# Transport and quantum lifetimes for scattering by a remote charged sheet

A two-dimensional electron gas lies a distance $d$ from a plane of randomly placed charges. Its quantum lifetime $\tau_q$ is the mean time between collisions, and its transport lifetime $\tau_{tr}$ is the time in which a current decays. I derive both from one angular scattering rate, find their ratio for a distant plane, and evaluate it for a model of an AlGaN/GaN heterostructure with charged surface states.

## 1. Premises and conventions

I use SI units, with $e>0$ and electron charge $-e$. In-plane Fourier transforms are $F(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}F(\mathbf r)$, and the sample has area $A$ with periodic boundaries.

**P1. Electrons.** They form a sheet of zero thickness at $z=0$, with areal density $n$, at zero temperature. The band is $E_k=\hbar^2k^2/2m$, with one valley and two spin states. The Fermi wave number, the Fermi velocity and the density of states including spin are

$$k_F=\sqrt{2\pi n},\qquad v_F=\frac{\hbar k_F}{m},\qquad \nu=\frac{m}{\pi\hbar^2}.$$

**P2. Scatterers.** Point charges $+e$ lie in the plane $z=d$ with areal density $N$. Their positions are independent and uniformly distributed. All other charge is laterally uniform and keeps the system neutral. The model has no other scattering mechanism.

**P3. Dielectric.** An isotropic medium of static relative permittivity $\varepsilon$ fills space. In Section 7 I replace the half-space $z>d$ by a different medium.

**P4. Screening.** The electrons respond linearly and statically to the self-consistent Hartree potential (the random-phase approximation).

**P5. Kinetics.** Collisions are separate elastic events, with rates given by Fermi's golden rule, and the distribution obeys the Boltzmann equation. As conditions for this I require the free path $\ell_q=v_F\tau_q$ to be large compared with both $d$ and $1/k_F$. A magnetic field $B$ along $+z$ enters through the Lorentz force, and I keep the scattering rates at their zero-field values.

I write $W(\theta)\,d\theta$ for the rate at which an electron on the Fermi circle is deflected through an angle between $\theta$ and $\theta+d\theta$, with $-\pi<\theta\le\pi$. The disorder is isotropic on average and symmetric under reflection, so $W$ is even in $\theta$ and independent of the initial direction.

## 2. Two lifetimes from one rate

Let $P(t)$ be the probability that an electron has had no collision up to time $t$. A deflection through any angle removes it from its initial state, so $\dot P=-P\int W\,d\theta$. I define $\tau_q$ by $P=e^{-t/\tau_q}$, which gives

$$\frac1{\tau_q}=\int_{-\pi}^{\pi}W(\theta)\,d\theta. \tag{1}$$

In this convention the modulus of the amplitude of the initial state decays as $e^{-t/2\tau_q}$.

For the current I need the electrons scattered into a state as well as those scattered out of it. Let $\phi$ be the direction of $\mathbf k$, let $f_0$ be the equilibrium distribution, and write $f=f_0+(-\partial f_0/\partial E)\,g(\phi)$. Forward and reverse rates are equal, so the Pauli factors cancel in the collision term: $f(1-f')-f'(1-f)=f-f'$. The Lorentz force turns $\mathbf k$ counterclockwise at the cyclotron frequency $\omega_c=eB/m$. To first order in an electric field $\mathcal E$ along $x$, the Boltzmann equation is

$$\frac{\partial g}{\partial t}+\omega_c\frac{\partial g}{\partial\phi}+ev_F\mathcal E\cos\phi=-\int_{-\pi}^{\pi}W(\theta)\,[g(\phi)-g(\phi+\theta)]\,d\theta. \tag{2}$$

The driving term is a first angular harmonic, so I try $g=\mathrm{Re}(g_1e^{i\phi})$. The collision integral then multiplies $g_1$ by $-\int W(1-e^{i\theta})\,d\theta$. Its sine part vanishes because $W$ is even, and the harmonic relaxes at the rate

$$\frac1{\tau_{tr}}=\int_{-\pi}^{\pi}W(\theta)\,(1-\cos\theta)\,d\theta. \tag{3}$$

In the steady state Eq. (2) becomes $(1/\tau_{tr}+i\omega_c)\,g_1=-ev_F\mathcal E$. The current density is $-e\nu v_F$ times the average of $g\,(\cos\phi,\sin\phi)$ over $\phi$, so $j_x-ij_y=-e\nu v_Fg_1/2$. With $\nu v_F^2/2=n/m$ from P1,

$$j_x-ij_y=\frac{ne^2\tau_{tr}}{m}\,\frac{\mathcal E}{1+i\omega_c\tau_{tr}}. \tag{4}$$

Thus $\tau_{tr}$ sets the mobility $e\tau_{tr}/m$ and the Hall angle, whose tangent is $j_y/j_x=\omega_c\tau_{tr}$. The probability of completing a cyclotron orbit without a collision is $P(2\pi/\omega_c)=\exp(-2\pi/\omega_c\tau_q)$, and it is set by $\tau_q$. Each time therefore defines a field:

$$B_{tr}=\frac{m}{e\tau_{tr}},\qquad B_q=\frac{m}{e\tau_q},\qquad \frac{B_q}{B_{tr}}=\frac{\tau_{tr}}{\tau_q}. \tag{5}$$

The tangent of the Hall angle is $B/B_{tr}$, and the probability of an uninterrupted orbit is $\exp(-2\pi B_q/B)$.

## 3. The screened potential of one charge

For a charge $+e$ at height $d$ above the origin, the in-plane transform of Poisson's equation is

$$\left(\frac{\partial^2}{\partial z^2}-q^2\right)\Phi(q,z)=-\frac{e}{\varepsilon_0\varepsilon}\,\delta(z-d).$$

The solution that decays on both sides is proportional to $e^{-q|z-d|}$. Its slope must jump by $-e/\varepsilon_0\varepsilon$ at $z=d$, which fixes $\Phi=e\,e^{-q|z-d|}/(2\varepsilon_0\varepsilon q)$. The interaction $v$ between two electrons in the sheet, and the bare potential energy $V$ of an electron due to the remote charge, are then

$$v(q)=\frac{e^2}{2\varepsilon_0\varepsilon q},\qquad V(q)=-v(q)\,e^{-qd}. \tag{6}$$

A total potential energy $U(q)$ induces a density $\delta n=-\Pi(q)\,U(q)$. First-order perturbation theory gives the static Lindhard function

$$\Pi(q)=2\,\mathcal P\!\!\int\frac{d^2k}{(2\pi)^2}\,\frac{f_0(E_k)-f_0(E_{|\mathbf k+\mathbf q|})}{E_{|\mathbf k+\mathbf q|}-E_k},$$

where the factor 2 counts spin and $\mathcal P$ denotes the principal value. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ turns the second term into a copy of the first. With $\chi$ the angle between $\mathbf k$ and $\mathbf q$,

$$\Pi(q)=\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}k\,dk\;\mathcal P\!\!\int_0^{2\pi}\frac{d\chi}{q^2+2kq\cos\chi}.$$

For $k<q/2$ the angular integral is $2\pi/(q\sqrt{q^2-4k^2})$. For $k>q/2$ the principal value is the real part of the continuation of this expression. That continuation is imaginary, so the principal value is zero. When $q\le2k_F$, the whole interval $0<k<q/2$ is occupied, and

$$\Pi(q)=\frac{4m}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\frac{4m}{\pi\hbar^2q}\cdot\frac q4=\nu .$$

An elastic deflection through $\theta$ on the Fermi circle transfers the wave number

$$q=2k_F\sin\frac{|\theta|}{2}\le2k_F, \tag{7}$$

so $\Pi=\nu$ covers every collision that enters Eqs. (1) and (3).

By P4 the total potential is the bare one plus that of the induced charge: $U=V+v\,\delta n=V-v\nu U$. Solving for $U$ gives

$$U(q)=\frac{V}{1+\nu v}=-\frac1\nu\,\frac{e^{-qd}}{1+q/q_s},\qquad q_s=\frac{e^2\nu}{2\varepsilon_0\varepsilon}=\frac{me^2}{2\pi\varepsilon_0\varepsilon\hbar^2}. \tag{8}$$

Here $q_s$ is the screening wave number. Screening replaces the $1/q$ divergence of $V$ by the finite value $U(0)=-1/\nu$. The induced number of electrons is $\delta n(0)=-\nu U(0)=1$, which neutralises the charge.

## 4. The angular scattering rate

Let the charges have in-plane positions $\mathbf R_j$. Between normalised plane waves with $\mathbf k'-\mathbf k=\mathbf q$, the matrix element of their total potential is

$$M_{\mathbf k'\mathbf k}=\frac{U(q)}{A}\sum_j e^{-i\mathbf q\cdot\mathbf R_j}.$$

The component $\mathbf q=0$ shifts all energies equally and causes no transition. For $\mathbf q\ne0$, the squared modulus of the sum contains $NA$ diagonal terms, each equal to 1. The cross terms average to zero, since by P2 the positions are independent and uniform. Hence $\overline{|M|^2}=N|U|^2/A$, and the sign of the scattering charge drops out. The golden rule gives the rate

$$w_{\mathbf k\to\mathbf k'}=\frac{2\pi}{\hbar}\,\frac NA\,|U(q)|^2\,\delta(E_{k'}-E_k).$$

The potential conserves spin, so I count final states of one spin direction:

$$\sum_{\mathbf k'}\to\frac{A}{(2\pi)^2}\int k'\,dk'\,d\theta=\frac{Am}{4\pi^2\hbar^2}\int dE_{k'}\,d\theta .$$

The energy integral removes the delta function. Inserting Eq. (8) and $1/\nu=\pi\hbar^2/m$, I obtain

$$W(\theta)=\frac{mN}{2\pi\hbar^3}\,|U(q)|^2=\frac\Gamma2\,\frac{e^{-2qd}}{(1+q/q_s)^2},\qquad \Gamma=\frac{\pi\hbar N}{m}, \tag{9}$$

with $q$ given by Eq. (7). The factor $e^{-2qd}$ cuts off momentum transfers beyond about $1/2d$. Both rates are proportional to $\Gamma$, so their ratio does not depend on $N$.

## 5. The limit of a distant sheet

I introduce two dimensionless parameters and an integration variable:

$$\Lambda=2k_Fd,\qquad b=2q_sd,\qquad x=2qd=2\Lambda\sin\frac\theta2 .$$

Since $W$ is even, I integrate over $0\le\theta\le\pi$ and double the result. On this interval $x$ runs from 0 to $2\Lambda$, and

$$d\theta=\frac{dx}{\Lambda\sqrt{1-x^2/4\Lambda^2}},\qquad 1-\cos\theta=2\sin^2\frac\theta2=\frac{x^2}{2\Lambda^2}.$$

With no further approximation, Eqs. (1), (3) and (9) become

$$\frac1{\tau_q}=\frac{\Gamma}{\Lambda}\,I_0,\qquad \frac1{\tau_{tr}}=\frac{\Gamma}{\Lambda^3}\,I_2,\qquad \frac{\tau_{tr}}{\tau_q}=\Lambda^2\,\frac{I_0}{I_2}, \tag{10}$$

where

$$I_p=\frac1{p!}\int_0^{2\Lambda}\frac{x^p\,e^{-x}\,dx}{(1+x/b)^2\,\sqrt{1-x^2/4\Lambda^2}}. \tag{11}$$

The factor $1/2$ from $1-\cos\theta$ is the $1/p!$ of $I_2$.

To take $\Lambda$ and $b$ to infinity I must control the square root, which vanishes at the upper limit. I split the integral at $x=\Lambda$. On the upper part, $x^p\le(2\Lambda)^p$, $e^{-x}\le e^{-\Lambda}$, and the screening factor is at most 1. That part is therefore at most

$$\frac{(2\Lambda)^p}{p!}\,e^{-\Lambda}\int_\Lambda^{2\Lambda}\frac{dx}{\sqrt{1-x^2/4\Lambda^2}}=\frac{(2\Lambda)^p}{p!}\,\frac{2\pi\Lambda}{3}\,e^{-\Lambda},$$

which vanishes faster than any power of $1/\Lambda$.

On the lower part the inverse square root is at most $2/\sqrt3$. The integrand is thus bounded by the integrable function $(2/\sqrt3)\,x^pe^{-x}$, and at fixed $x$ it tends to $x^pe^{-x}$. The dominated convergence theorem and $\int_0^\infty x^pe^{-x}dx=p!$ give $I_p\to1$. For $k_Fd\gg1$ and $q_sd\gg1$, the leading terms of Eq. (10) are therefore

$$\frac1{\tau_q}=\frac{\pi\hbar N}{2m}\,\frac1{k_Fd},\qquad \frac1{\tau_{tr}}=\frac{\pi\hbar N}{8m}\,\frac1{(k_Fd)^3}, \tag{12}$$

and their ratio is

$$\boxed{\;\frac{\tau_{tr}}{\tau_q}=(2k_Fd)^2=8\pi nd^2\;} \tag{13}$$

The mass and the permittivity have dropped out of the ratio. They remain in the condition on $q_sd$.

I can read Eq. (13) in terms of single collisions. Equations (1) and (3) say that $\tau_q/\tau_{tr}=\langle1-\cos\theta\rangle$, where the average is weighted by $W$. In the present limit $W\propto e^{-\Lambda|\theta|}$, so $\langle\theta^2\rangle=2/\Lambda^2$ and $\langle1-\cos\theta\rangle=\langle\theta^2\rangle/2=1/\Lambda^2$. Each collision ends the life of the initial state, but on average it removes the fraction $1/\Lambda^2$ of the velocity along the initial direction. The current therefore needs $\Lambda^2$ collisions per electron to fall by a factor of $\exp(1)$.

It remains to express P5 in the parameters of the model. Equation (12) and $k_F^2=2\pi n$ give

$$\ell_q=v_F\tau_q=\frac{2k_F^2d}{\pi N}=\frac{4n}{N}\,d. \tag{14}$$

The condition $\ell_q\gg d$ becomes $N\ll4n$, and $k_F\ell_q\gg1$ then follows from $k_Fd\gg1$. The range of Eqs. (12) and (13) is thus P1 to P5 with $k_Fd\gg1$, $q_sd\gg1$ and $N\ll4n$.

## 6. Corrections and the condition on screening

For the next terms I expand the two slowly varying factors of Eq. (11) on $0\le x\le\Lambda$:

$$\frac{1}{(1+x/b)^2\sqrt{1-x^2/4\Lambda^2}}=1-\frac{2x}{b}+\frac{3x^2}{b^2}+\frac{x^2}{8\Lambda^2}+\dots$$

By Taylor's theorem the remainder on this interval is bounded by a constant times $x^3/b^3+x^3/(b\Lambda^2)+x^4/\Lambda^4$. After integration against $x^pe^{-x}$ it is of third or higher order in $1/b$ and $1/\Lambda$. Extending the integrals of the retained terms to infinity changes them by amounts that vanish exponentially with $\Lambda$. Term by term,

$$I_0=1-\frac2b+\frac6{b^2}+\frac1{4\Lambda^2}+\dots,\qquad I_2=1-\frac6b+\frac{36}{b^2}+\frac3{2\Lambda^2}+\dots$$

In the reciprocal of $I_2$ the terms in $1/b^2$ cancel, leaving $1/I_2=1+6/b-3/(2\Lambda^2)+\dots$. Multiplying by $I_0$, I find through second order

$$\frac{\tau_{tr}}{\tau_q}=(2k_Fd)^2\left[1+\frac{2}{q_sd}-\frac{3}{2(q_sd)^2}-\frac{5}{16(k_Fd)^2}+\dots\right]. \tag{15}$$

The first correction comes from the finite screening wave number, and it is positive. The factor $(1+x/b)^{-2}$ decreases with $x$. The weight $x^2e^{-x}/2$ in $I_2$ has mean $x=3$, while the weight $e^{-x}$ in $I_0$ has mean $x=1$, so this factor lowers the transport rate by the larger fraction.

To see that $q_sd\gg1$ is a separate requirement, I let $\Lambda\to\infty$ in Eq. (11) and then take $b$ small. In $I_0$ I substitute $x=by$. Dominated convergence gives the leading terms

$$I_0=b\int_0^\infty\frac{e^{-by}\,dy}{(1+y)^2}\simeq b,\qquad I_2=\frac{b^2}{2}\int_0^\infty\frac{x^2e^{-x}\,dx}{(x+b)^2}\simeq\frac{b^2}{2}.$$

The ratio in Eq. (10) is then $2\Lambda^2/b=4k_F^2d/q_s$, which is linear in $d$. Hence $k_Fd\gg1$ by itself does not imply Eq. (13).

## 7. Charges on a dielectric boundary

To describe surface states I let the plane $z=d$ be the surface of the solid. The permittivity is $\varepsilon$ below it and $\varepsilon_c>0$ in the cover above it. For a charge $+e$ at $z=0$, I solve Poisson's equation with

$$\Phi(q,z)=\frac{e}{2\varepsilon_0\varepsilon q}\times\begin{cases}e^{-q|z|}+\kappa\,e^{-q(2d-z)},& z<d,\\[2pt] (1+\kappa)\,e^{-qz},& z>d.\end{cases}$$

This form has the required jump of slope at the source and is continuous at $z=d$. Continuity of the normal displacement there demands $\varepsilon(1-\kappa)=\varepsilon_c(1+\kappa)$, so

$$\kappa=\frac{\varepsilon-\varepsilon_c}{\varepsilon+\varepsilon_c},\qquad |\kappa|<1 .$$

The value at $z=0$ gives the interaction between two electrons. By Green's reciprocity theorem, the value at $z=d$ equals the potential that a surface charge $+e$ produces at the electron sheet. Equation (6) is therefore replaced by

$$v(q)=\frac{e^2\,(1+\kappa e^{-2qd})}{2\varepsilon_0\varepsilon q},\qquad V(q)=-\frac{e^2\,(1+\kappa)\,e^{-qd}}{2\varepsilon_0\varepsilon q}.$$

The relations $U=V/(1+\nu v)$ and $W=mN|U|^2/2\pi\hbar^3$ are unchanged, and they give

$$W(\theta)=\frac\Gamma2\,\frac{(1+\kappa)^2\,e^{-2qd}}{\left(1+\kappa e^{-2qd}+q/q_s\right)^2}. \tag{16}$$

Equation (10) still holds, provided that $(1+x/b)^{-2}$ in Eq. (11) is replaced by $(1+\kappa)^2(1+\kappa e^{-x}+x/b)^{-2}$. This factor is bounded by $(1+\kappa)^2/(1-|\kappa|)^2$, so the limiting argument of Section 5 applies again. For $\Lambda,b\to\infty$ I use the differentiated geometric series

$$\frac{e^{-x}}{(1+\kappa e^{-x})^2}=\sum_{j=1}^\infty j\,(-\kappa)^{j-1}e^{-jx}.$$

It converges absolutely for $|\kappa|<1$ and may be integrated term by term. Since $\int_0^\infty x^pe^{-jx}dx=p!/j^{p+1}$,

$$I_p\to(1+\kappa)^2\sum_{j=1}^\infty\frac{(-\kappa)^{j-1}}{j^{\,p}}.$$

For $p=0$ the sum is $1/(1+\kappa)$. For $p=2$ I express it by the dilogarithm $\mathrm{Li}_2(y)=\sum_{j\ge1}y^j/j^2$:

$$I_0\to1+\kappa,\qquad I_2\to-(1+\kappa)^2\,\frac{\mathrm{Li}_2(-\kappa)}{\kappa}. \tag{17}$$

The ratio of the lifetimes becomes

$$\frac{\tau_{tr}}{\tau_q}=(2k_Fd)^2\,G(\kappa),\qquad G(\kappa)=-\frac{\kappa}{(1+\kappa)\,\mathrm{Li}_2(-\kappa)}. \tag{18}$$

The boundary changes the coefficients and leaves the powers of $k_Fd$ as they were. For a matched cover, $\kappa\to0$ and $G\to1$, which returns Eq. (13). For $\kappa\to1$, the value $\mathrm{Li}_2(-1)=-\pi^2/12$ gives $G\to6/\pi^2$.

## 8. Illustration: AlGaN/GaN with charged surface states

I place the electron sheet at the AlGaN/GaN interface, with $n$ = 10¹³ cm$^{-2}$, and the charged states on the outer surface of a barrier of thickness $d$ = 25 nm. For the permittivity I take $\varepsilon$ = 10.4, the compiled room-temperature static value for GaN along the c axis (Ioffe Institute). I assume that this one value holds isotropically in both channel and barrier of the zero-temperature model. I also assume an effective mass of 0.2 free-electron masses and a density $N$ = 10¹² cm$^{-2}$ of randomly placed surface charges. The remaining charge is uniform, as in P2. The results below belong to this model.

The inputs give $k_F$ = 0.793 nm$^{-1}$ and $q_s$ = 0.727 nm$^{-1}$. Hence $k_Fd$ = 19.8 and $q_sd$ = 18.2, while $N/4n$ = 0.025, so the three conditions of Section 5 are met. The rate scale is $\Gamma$ = 1.82 × 10¹³ s$^{-1}$.

I evaluate the structure with a matched cover, $\kappa=0$, and with vacuum above the surface, for which $\kappa$ = 0.825 and $G$ = 0.648. The rows marked "full" come from numerical integration of Eqs. (1) and (3) with the rate of Eq. (16).

| Cover and method | $\tau_q$ (ps) | $\tau_{tr}$ (ns) | $\tau_{tr}/\tau_q$ |
|---|---|---|---|
| Matched, limit of Eq. (12) | 2.18 | 3.42 | 1570 |
| Matched, full | 2.30 | 3.99 | 1740 |
| Vacuum, limit of Eqs. (10) and (17) | 1.19 | 1.22 | 1020 |
| Vacuum, full | 1.27 | 1.42 | 1120 |

For both covers the full ratio exceeds its limiting value by about a tenth. For the matched cover, Eq. (15) accounts for the difference. Its first-order screening term is $2/q_sd$ = 0.110, and its two second-order terms subtract 0.0045 and 8.0 × 10⁻⁴. It predicts a ratio of 1735, against 1736 from the full integrals.

How thick must the barrier be for the limit of a distant sheet to hold? I plot $\tau_{tr}/\tau_q$ divided by $(2k_Fd)^2$ against $d$ for both covers, keeping $n$ = 10¹³ cm$^{-2}$, $\varepsilon$ = 10.4 and the mass of 0.2 free-electron masses fixed. The full results approach their limits, 1 for the matched cover and $G$ = 0.648 for vacuum, slowly from above and are within about a tenth of them from $d$ = 25 nm on, while Eq. (15) follows the matched curve to considerably thinner barriers.

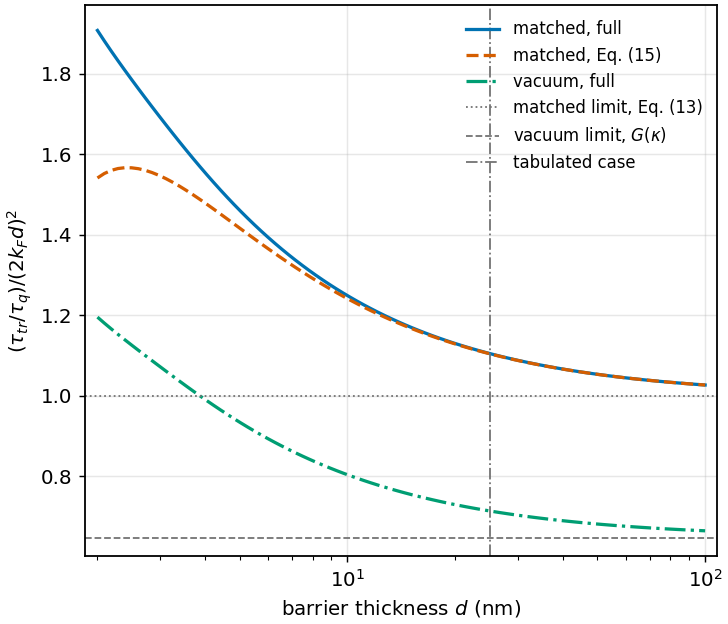

With vacuum above the surface, the full integrals give a free path $\ell_q$ = 582 nm. This is 23.3 times the barrier thickness, in keeping with P5. The fields of Eq. (5) are $B_{tr}$ = 0.799 mT and $B_q$ = 0.896 T. They differ by the factor $\tau_{tr}/\tau_q$ = 1120, about three decades. In the interval $B_{tr}\ll B\ll B_q$ the current of Eq. (4) flows nearly at right angles to the electric field, while the probability $\exp(-2\pi B_q/B)$ that an electron completes one cyclotron orbit without a collision is exponentially small.